[1] Beside "μ(r₁, …, r_N)"

Conventions first. The molecule is field-free and in a nondegenerate electronic state. The nuclei are clamped, and μ is a smooth function of their positions r_a. It is a vector of the form Σ(charge × position), so it points from negative to positive charge. The atomic polar tensor has elements Pᵃ_ij = ∂μ_i/∂r_aj, dipole index first, taken at a reference geometry where the dipole is μ₀. Nuclear masses do not enter the clamped-nuclei function μ(r). At a common reference geometry Pᵃ is therefore the same for CH₃F and CD₃F.

[2] Beside "Σ_a Pᵃ = q·1"

Shift every nucleus by t. The electron cloud follows, and a molecule of total charge q obeys μ(r + t) = μ(r) + q t. The derivative with respect to t gives the line.

[3] Beside "Σ_a Pᵃ(w × r_a) = w × μ₀"

Turn every nucleus about the origin by a small vector w: r_a → r_a + w × r_a. The dipole turns with the molecule, μ → μ + w × μ. Equating first-order terms gives the line. Moving the origin by c changes the left side by −q w × c, which vanishes for q = 0. From here on q = 0.

[4] Beside "a diatomic has P⊥ = ±μ₀/R"

Put atom 1 at z = 0 and atom 2 at z = R, with μ₀ the signed z component. Translation gives P¹⊥ + P²⊥ = 0. Rotation about y moves atom 2 by wR along x and turns the dipole by wμ₀ along x, so P²⊥R = μ₀. Hence P²⊥ = +μ₀/R and P¹⊥ = −μ₀/R. The sign belongs to the atom, given the direction chosen for z.

[5] Beside "the e species of CH₃F"

Put C at the origin, F at z = R, and the three hydrogens (H or D) at distance ρ from the axis, at height z = −h and azimuths φ_k = 2πk/3, k = 0, 1, 2. Take the e partner that is polarised along x. Its displacements have five amplitudes: x_C, x_F, and u, v, w in the hydrogen pattern

d_k = u cos φ_k e_ρ − v sin φ_k e_φ + w cos φ_k e_z.

The mirror plane through each hydrogen leaves p_ρρ, p_ρz, p_φφ, p_zρ and p_zz in its tensor. Projecting on x and using Σcos²φ_k = Σsin²φ_k = 3/2 gives

μ_x = P_C x_C + P_F x_F + T₁u + T₂v + T₃w,
T₁ = (3/2)p_ρρ, T₂ = (3/2)p_φφ, T₃ = (3/2)p_ρz.

Here P_C and P_F are the perpendicular elements for the two axial atoms. A translation by t along x has x_C = x_F = u = v = t. A rotation by θ about y has x_F = Rθ, u = v = −hθ, w = −ρθ. The two invariance rules become

P_C + P_F + T₁ + T₂ = 0,
R P_F − h(T₁ + T₂) − ρT₃ = μ₀.

Thus T₁, T₂, T₃ and μ₀ fix the whole x row.

[6] Beside "internal coordinates S = BX"

Five amplitudes less one translation and one rotation leave three vibrations. With the tilt τ = (x_F − x_C)/R of the C–F axis, three mass-free coordinates are

s₁ = u − x_C + hτ, s₂ = v − x_C + hτ, s₃ = w + ρτ.

Each vanishes for both rigid motions. If C and F are held fixed, s₁, s₂, s₃ reduce to u, v, w, so in that frame the dipole derivatives are T₁, T₂, T₃.

[7] Beside "in the Eckart frame"

The Eckart frame requires Σm_a d_a = 0 and Σm_a r_a × d_a = 0. The displacement with C and F fixed must be supplemented by a translation and by a rotation θ_i per unit s_i. Let m be the mass of one hydrogen isotope, M the total mass, c the height of the centre of mass, and I the moment of inertia about the y direction through it:

c = (m_F R − 3mh)/M,
I = m_F(R − c)² + m_C c² + 3m(h + c)² + (3/2)mρ².

About the centre of mass, unit s₁ or s₂ carries the mass-weighted moment −(3/2)m(h + c), and unit s₃ carries −(3/2)mρ. The added rotation contributes Iθ_i and must cancel these moments:

θ₁ = θ₂ = 3m(h + c)/(2I), θ₃ = 3mρ/(2I).

The translation leaves a neutral molecule's dipole unchanged, while the rotation adds θ_iμ₀. The Eckart-frame derivative is therefore

G_i = ∂μ_x/∂s_i = T_i + θ_iμ₀.

T_i is isotope invariant; θ_i depends on the masses.

[8] Beside "P_X = P_Q L⁻¹B + P_rot"

With s = LQ, the row P_Q L⁻¹ is G. An arbitrary displacement also contains an Eckart rotation, whose angle is its mass-weighted moment about the centre of mass divided by I. In the order (x_C, x_F, u, v, w), this angle has the coefficients

β = (−m_C c, m_F(R − c), −(3/2)m(h + c), −(3/2)m(h + c), −(3/2)mρ)/I.

So P_X = GB + μ₀β. In the u column this reads G₁ − θ₁μ₀ = T₁: the mass-dependent parts cancel. The same cancellation occurs in all five columns, and the sum is isotope invariant although neither term is so by itself when μ₀ ≠ 0.

[9] Beside "find μ₀ from two isotopologues"

Here is the inverse problem. The model geometry is assumed to be R = 1.40 Å, ρ = 1.00 Å and h = 0.35 Å, common to both species and free of error. The masses are 1.008 amu for H, 2.014 amu for D, 12.000 amu for C and 18.998 amu for F.

The following Eckart-frame derivatives, in units of the elementary charge e, are made for the exercise and rounded to three decimals:

CH₃F: G₁ = −0.143, G₂ = 0.028, G₃ = 0.055
CD₃F: G₁ = −0.157, G₂ = 0.011, G₃ = 0.038

Each value has an independent standard error σ = 0.001 e, rounding included. The relative signs are part of the data; squares of derivatives alone would not supply them. Wanted are μ₀, the three T_i, P_F and P_C, with their errors.

[10] Beside "the rotational correction"

The formulas of [7] give, in Å⁻¹:

CH₃F: θ₁ = θ₂ = 0.0834, θ₃ = 0.0758
CD₃F: θ₁ = θ₂ = 0.123, θ₃ = 0.122

Write Δ for the CD₃F value minus the CH₃F value, and a bar for the mean of the two. Subtraction removes the unknown T_i:

ΔG_i = Δθ_i μ₀.

Three differences thus measure one number.

[11] Beside "least squares"

Six data face four unknowns. For a fixed μ₀, the best T_i is the mean of G_i − θ_iμ₀ over the two species. Inserting it leaves

χ² = Σ_i(ΔG_i − Δθ_iμ₀)²/(2σ²).

Setting the derivative with respect to μ₀ to zero gives

μ₀ = Σ_iΔθ_iΔG_i / Σ_i(Δθ_i)², T_i = Ḡ_i − θ̄_iμ₀.

The result is μ₀ = -0.383 e Å, or -1.84 D. Since z runs from C to F, the negative sign means that the dipole vector points from the F end to the CH₃ end.

The three lines fall with one common slope, μ₀: they show G_i = T_i + θ_iμ₀ against θ_i, with μ₀ and the T_i held at their fitted values. The points are the data for the two species, placed at the θ_i of the model geometry. Each line meets θ_i = 0 at its isotope-invariant T_i.

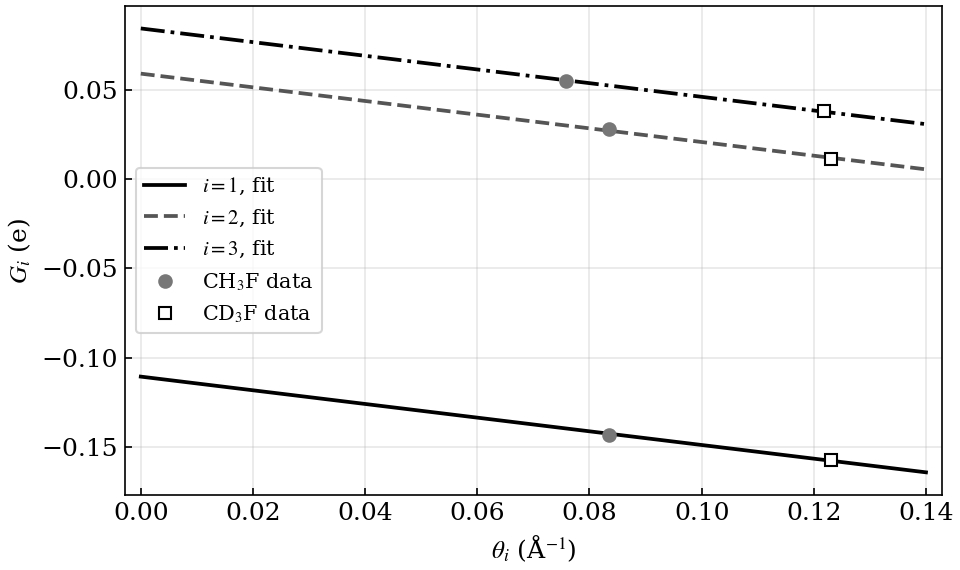

[12] Beside "the error of μ₀"

Each ΔG_i has variance 2σ², and the three differences are independent. The linear formula for μ₀ therefore gives

σ_μ = √2 σ / √(Σ_i(Δθ_i)²) = 0.020 e Å,

which is 5.1 percent of |μ₀|. The isotopic change of θ_i stands in the denominator: halving all Δθ_i at fixed σ would double σ_μ.

[13] Beside "the invariant derivatives"

The covariance of Ḡ_i with ΔG_i is (σ² − σ²)/2 = 0. Hence Ḡ_i and μ₀ are uncorrelated, and

var T_i = σ²/2 + θ̄_i²σ_μ², cov(T_i, μ₀) = −θ̄_iσ_μ².

In units of e:

T₁ = -0.1105 ± 0.0021
T₂ = 0.0590 ± 0.0021
T₃ = 0.0843 ± 0.0021

Dividing T₁, T₂ and T₃ by 3/2 gives the hydrogen tensor elements p_ρρ = -0.074 e, p_φφ = 0.039 e and p_ρz = 0.056 e.

[14] Beside "the axial atoms follow from invariance"

The rules of [5] give

P_F = [μ₀ + h(T₁ + T₂) + ρT₃]/R,
P_C = −P_F − T₁ − T₂.

The errors of μ₀ and T_i are correlated, so first return to the uncorrelated quantities Ḡ_i and μ₀. In R P_F the coefficient of μ₀ is

κ_F = 1 − 2hθ̄₁ − ρθ̄₃,

because θ̄₁ = θ̄₂. In −R P_C it is

κ_C = 1 − 2(R + h)θ̄₁ − ρθ̄₃.

Therefore

R² var P_F = (2h² + ρ²)σ²/2 + κ_F²σ_μ²,
R² var P_C = [2(R + h)² + ρ²]σ²/2 + κ_C²σ_μ².

Numerically,

P_F = -0.226 ± 0.012 e,
P_C = 0.277 ± 0.008 e.

Adding the errors of μ₀ and T_i as if they were independent would give 0.014 e for P_F. That is too large, because an error in μ₀ is partly cancelled by the opposite errors it causes in the T_i.

[15] Beside "isotope invariant"

The data can contradict this claim, since two degrees of freedom remain after the fit. At the minimum χ² = 2.5. For Gaussian errors the expected value is 2 with standard deviation 2, and the result lies within one standard deviation of it.

Now impose equal Eckart-frame derivatives for the two species, which amounts to setting μ₀ = 0 in the fit. Then χ² rises to 387. Because χ² is quadratic in μ₀, the rise equals (μ₀/σ_μ)² with the fitted μ₀. The data thus support a common polar tensor together with a mass-dependent rotational term, and the size of that term yields the permanent dipole of the model.